# Slow hole capture or smaller area? A two-bias test

A diode passes about a third of the forward current of its nominally identical twin. Either its traps capture holes ten times more slowly, lengthening the hole capture time $\tau_p$ alone, or its active area is smaller. The model curves below, for an abrupt GaAs-like junction at 300 K with one trap level and no surface or shunt leakage, suggest a test that needs no area calibration.

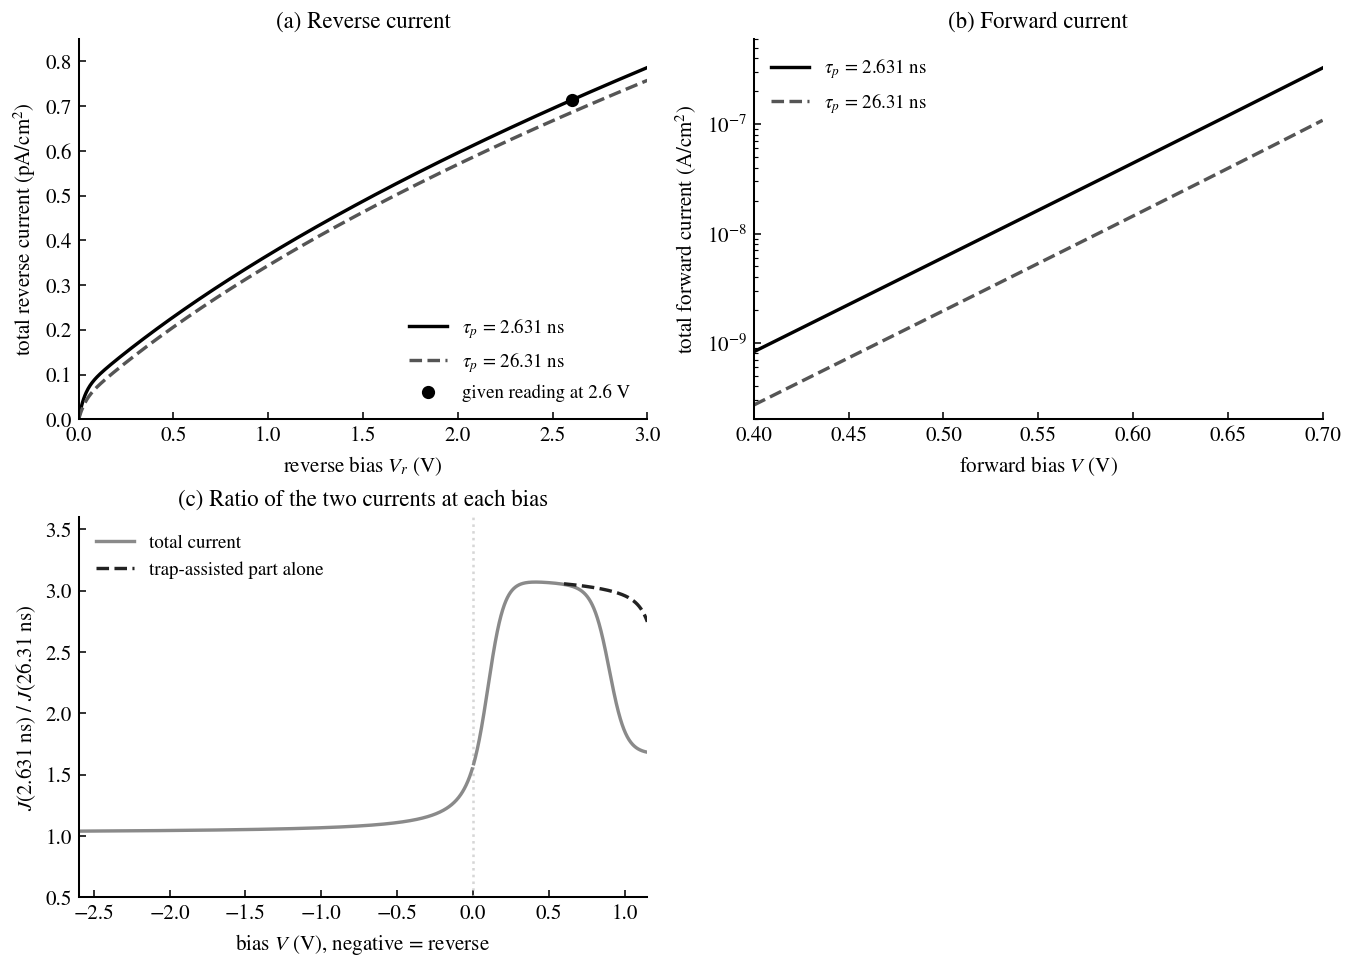

Take the twin-to-weak current ratio in forward bias, divided by the same ratio in reverse:

$$D=\frac{(J_1/J_2)_{\text{forward}}}{(J_1/J_2)_{\text{reverse}}}$$

An area loss cancels, so $D=1$. Fewer traps would lengthen both capture times and mimic this, so $D=1$ only rules out slow hole capture. For slow hole capture, the grey curve in (c) gives $3.07\pm0.03$ at its flat top and $1.04\pm0.02$ at its left end:

$$D=2.95\pm0.06$$

Reverse generation is limited by the much longer electron capture time, whereas forward recombination scales roughly as $\tau_p^{-1/2}$.

**Plan.** Set the forward bias on the flat top, before the grey curve leaves the dashed one and diffusion dilutes the contrast. Then apply 2.6 V in reverse. If the twin has 1 cm² and passes 0.71 pA, area loss predicts $0.71/3.07\approx0.23$ pA for the weak diode; slow hole capture predicts the dashed curve in (a). An error of 0.1 pA still separates them, provided that leakage stays below that level.

Cost: the calculation behind this took 0.03 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
